# Cut-off frequency of negative differential mobility from a finite transfer time

A planar Gunn diode can deliver AC power when its electrons slow down as the field rises. The slowing comes from electrons moving from a fast valley of the conduction band to a slow one, and this transfer takes time. This tutorial derives the small-signal mobility that includes the transfer time, finds the frequency at which its real part changes sign, and evaluates the result for a model InGaAs channel.

## 1. Premises and conventions

1. The channel is neutral and uniform, with constant electron density $n$. The field is uniform along the channel and may vary in time.
2. Each electron is in the lower valley (index 1) or in the upper valley (index 2). The fraction in the upper valley is $u$, so the fraction in the lower valley is $1-u$.
3. The valley mobilities $\mu_1>\mu_2>0$ are constants. The drift velocity within each valley follows the field without delay.
4. An electron in the lower valley transfers upward at the rate $a(E)$, and one in the upper valley returns at the rate $b(E)$. Both rates are positive, smooth functions of the instantaneous field.
5. The AC field is small compared with the bias field $E_0>0$, and terms of second order in it are dropped.

Here $E$ is the field along the channel, and $v$ is the mean electron drift velocity, counted positive opposite to the field. The conduction current density is then $j=qnv$ along the field, with $q>0$ the elementary charge. AC quantities are written as

$$E(t)=E_0+\mathrm{Re}\left[\tilde E\,e^{-i\omega t}\right],\qquad \omega>0,$$

and likewise for $u$ and $v$. With this sign convention, a time derivative becomes a factor $-i\omega$.

## 2. The static curve and its two mobilities

Averaging the velocity over the two valleys gives

$$v=\left[\mu_1(1-u)+\mu_2u\right]E=\left[\mu_1-(\mu_1-\mu_2)u\right]E. \tag{1}$$

The upper-valley fraction gains electrons from below and loses them to below:

$$\frac{du}{dt}=a(E)(1-u)-b(E)\,u. \tag{2}$$

In a constant field the right-hand side vanishes at the static fraction $u_s$. With the definitions

$$u_s(E)=\frac{a}{a+b},\qquad \tau(E)=\frac{1}{a+b},$$

equation (2) takes the relaxation form

$$\frac{du}{dt}=\frac{u_s(E)-u}{\tau(E)}. \tag{3}$$

The time $\tau$ is thus the inverse of the *sum* of the two transfer rates.

Inserting $u_s$ into (1) gives the static velocity $v_s(E)$. Two mobilities describe this curve at the bias point:

- the chord mobility $\mu_c=v_s(E_0)/E_0$, the slope of the line from the origin to the bias point;
- the differential mobility $\mu_d=dv_s/dE$ at $E_0$, the slope of the tangent.

From (1), the chord mobility is

$$\mu_c=\mu_1-(\mu_1-\mu_2)\,u_s(E_0).$$

It is positive because it is a weighted mean of two positive mobilities. Differentiating $v_s$ by the product rule gives

$$\mu_d=\mu_c-(\mu_1-\mu_2)\,E_0\,u_s'(E_0), \tag{4}$$

where the prime denotes the derivative with respect to the field. The difference $\mu_d-\mu_c$ therefore contains the whole effect of the changing populations. This separation is what the dynamic calculation needs.

## 3. Linear response of the populations

At the bias point, $u=u_s(E_0)$. Expanding (3) to first order in the small changes $\delta E$ and $\delta u$ gives

$$\frac{d\,\delta u}{dt}=\frac{u_s'(E_0)\,\delta E-\delta u}{\tau(E_0)}. \tag{5}$$

The field dependence of $\tau$ contributes no term. The derivative of $1/\tau$ is multiplied by $u_s(E_0)-u$, which is zero at the bias point. From here on, $\tau$ means $\tau(E_0)$.

For the AC field, (5) becomes

$$-i\omega\tau\,\tilde u=u_s'(E_0)\tilde E-\tilde u,$$

and solving for the amplitude gives

$$\tilde u=\frac{u_s'(E_0)}{1-i\omega\tau}\,\tilde E. \tag{6}$$

In real form, a field change $\tilde E\cos\omega t$ with real $\tilde E$ produces

$$\delta u(t)=u_s'(E_0)\,\tilde E\;\frac{\cos\omega t+\omega\tau\sin\omega t}{1+\omega^2\tau^2}.$$

The sine term shows that the population lags behind the field.

## 4. The small-signal mobility

Expanding (1) to first order gives two contributions to the AC velocity:

$$\tilde v=\left[\mu_1-(\mu_1-\mu_2)u_s(E_0)\right]\tilde E-(\mu_1-\mu_2)E_0\,\tilde u.$$

The first bracket is $\mu_c$. It describes electrons that respond to the field with the populations held fixed. The second term describes the exchange of electrons between the valleys. Inserting (6) yields

$$\tilde v=\left[\mu_c-\frac{(\mu_1-\mu_2)E_0u_s'(E_0)}{1-i\omega\tau}\right]\tilde E.$$

By (4), the numerator with its minus sign equals $\mu_d-\mu_c$. The small-signal mobility $\mu(\omega)=\tilde v/\tilde E$ is therefore

$$\boxed{\;\mu(\omega)=\mu_c+\frac{\mu_d-\mu_c}{1-i\omega\tau}\;} \tag{7}$$

Its two limits follow directly. For $\omega\tau\to0$ the populations keep up with the field and $\mu\to\mu_d$. For $\omega\tau\to\infty$ they stay fixed and $\mu\to\mu_c$, which is positive.

## 5. Why the real part decides

Take $\tilde E$ real. The velocity change in phase with the field is $\mathrm{Re}\,\mu\,\tilde E\cos\omega t$, and the remaining part is proportional to $\sin\omega t$. Over one period, the mean of $\cos^2\omega t$ is $1/2$ and the mean of $\sin\omega t\cos\omega t$ is zero. The mean AC power that the electrons absorb per unit volume is thus

$$\bar p=\frac12\,qn\,\mathrm{Re}\,\mu(\omega)\,\tilde E^2. \tag{8}$$

With a constant permittivity, the displacement current is proportional to $\sin\omega t$ and adds nothing to this mean. The channel therefore delivers AC power when $\mathrm{Re}\,\mu<0$ and absorbs it when $\mathrm{Re}\,\mu>0$.

## 6. The cut-off frequency

Multiplying the numerator and denominator of the fraction in (7) by $1+i\omega\tau$ gives

$$\mathrm{Re}\,\mu=\mu_c+\frac{\mu_d-\mu_c}{1+\omega^2\tau^2}
=\frac{\mu_d+\mu_c\,\omega^2\tau^2}{1+\omega^2\tau^2}. \tag{9}$$

The denominator is positive, so the sign is that of the numerator. If $\mu_d\ge0$, the numerator is positive at every $\omega>0$, and there is no range of negative mobility. If $\mu_d<0$, the real part is negative exactly when $\mu_c\,\omega^2\tau^2<|\mu_d|$. Dividing by $\mu_c>0$ and taking the positive root gives

$$\boxed{\;\omega\tau<\sqrt{\frac{|\mu_d|}{\mu_c}},\qquad
f_c=\frac{1}{2\pi\tau}\sqrt{\frac{|\mu_d|}{\mu_c}}\;} \tag{10}$$

The transfer time alone does not fix the cut-off. The shape of the static curve enters through the ratio of its tangent and chord slopes. If the tangent is steeper in magnitude than the chord, the cut-off lies above $\omega=1/\tau$; if it is shallower, the cut-off lies below.

The same result can be written with the logarithmic slope of the chord mobility,

$$s=-\frac{d\ln\mu_c}{d\ln E}\bigg|_{E_0}.$$

Since $v_s=\mu_cE$, the product rule gives $\mu_d=\mu_c(1-s)$. The cut-off condition becomes $\omega\tau<\sqrt{s-1}$ for $s>1$. Negative differential mobility thus requires the chord mobility to fall faster than $1/E$, and a steeper fall raises the cut-off at a given $\tau$.

## 7. The same physics after a field step

A small field step shows the competition in time. Let the field rise from $E_0$ to $E_0+\Delta E$ at $t=0$, with $\Delta E>0$. Because the transfer rates are finite, the populations cannot jump, so $\delta u(0)=0$. Equation (5) then has the solution

$$\delta u(t)=u_s'(E_0)\,\Delta E\left(1-e^{-t/\tau}\right).$$

Inserting this into the first-order expansion of (1) and using (4) gives

$$\delta v(t)=\left[\mu_c+(\mu_d-\mu_c)\left(1-e^{-t/\tau}\right)\right]\Delta E. \tag{11}$$

The velocity first rises by $\mu_c\Delta E$ and finally settles at a change of $\mu_d\Delta E$. For $\mu_d<0$ it passes through its original value when $e^{-t/\tau}=|\mu_d|/(\mu_c+|\mu_d|)$, that is, at

$$t_0=\tau\ln\left(1+\frac{\mu_c}{|\mu_d|}\right). \tag{12}$$

Before $t_0$, the velocity change has the same sign as the field change; after $t_0$, it has the opposite sign. A larger ratio $|\mu_d|/\mu_c$ shortens $t_0/\tau$ and raises $f_c\tau$.

## 8. Illustration: a model InGaAs planar Gunn diode

Consider a planar channel with a contact spacing of 1500 nm and a DC bias of 0.9 V. The uniform field is the voltage divided by the spacing, $E_0=$ 6000 V/cm.

The channel is described by a model with assumed parameters:

- valley mobilities $\mu_1=$ 8000 cm²/(V s) and $\mu_2=$ 400 cm²/(V s);
- a transfer time at the bias point of $\tau=$ 1 ps;
- a static upper-valley fraction with an assumed scale field $E_s=$ 4000 V/cm,

$$u_s(E)=\frac{(E/E_s)^4}{1+(E/E_s)^4}.$$

**Step 1: population.** At the bias field, $u_s=$ 0.835.

**Step 2: chord mobility.** The weighted mean of the valley mobilities is $\mu_c=$ 1650 cm²/(V s).

**Step 3: differential mobility.** Differentiating the assumed fraction gives $E\,u_s'=4u_s(1-u_s)$. Equation (4) becomes

$$\mu_d=\mu_c-4(\mu_1-\mu_2)\,u_s(1-u_s),$$

which gives $\mu_d=$ −2530 cm²/(V s). The bias point lies on the falling part of the static curve.

**Step 4: cut-off.** The slope ratio is $|\mu_d|/\mu_c=$ 1.53, so the limit is $\omega\tau=$ 1.24. Equation (10) gives $f_c=$ 197 GHz.

Equation (9) gives the real part of the mobility on either side of this frequency:

| Frequency (GHz) | $\omega\tau$ | $\mathrm{Re}\,\mu$ (cm²/(V s)) | AC power |
|---|---|---|---|
| 100 | 0.628 | −1350 | delivered |
| 300 | 1.88 | 734 | absorbed |

After a small field step, (12) gives a sign change of the velocity response at $t_0=$ 0.502 ps. For this model diode, the same DC bias therefore provides gain at the lower frequency in the table and loss at the higher one.

The real part of the mobility is compared with its two limits, $\mu_d$ and $\mu_c$, as a function of frequency, for the model diode at $E_0=$ 6000 V/cm and $\tau=$ 1 ps. It follows $\mu_d$ at low frequencies, crosses zero at $f_c=$ 197 GHz and approaches $\mu_c$ at high frequencies.

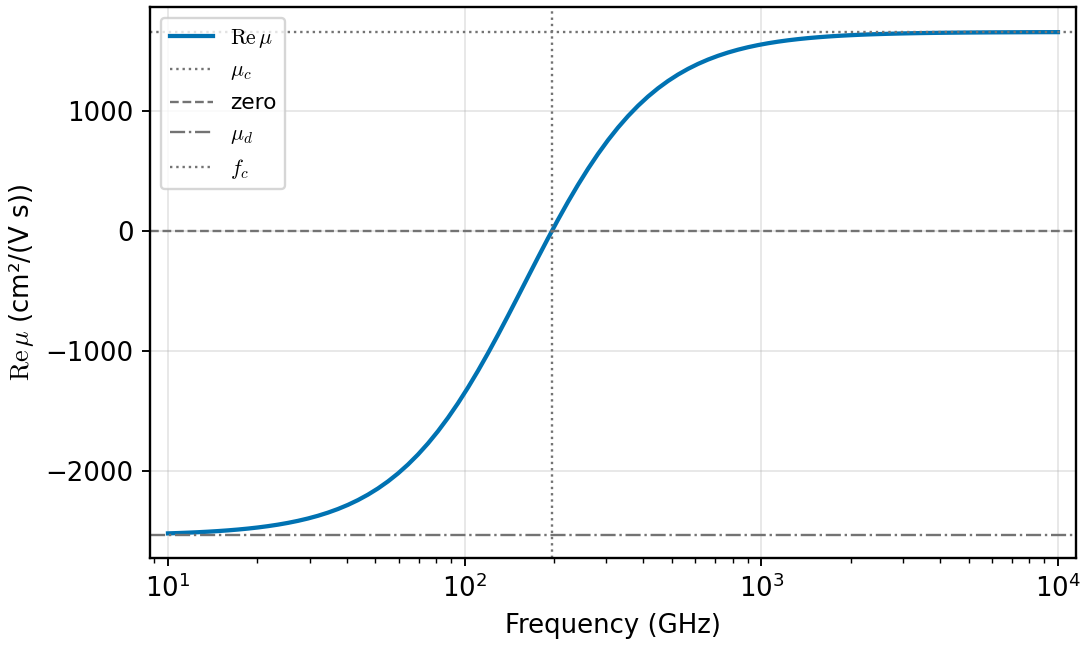

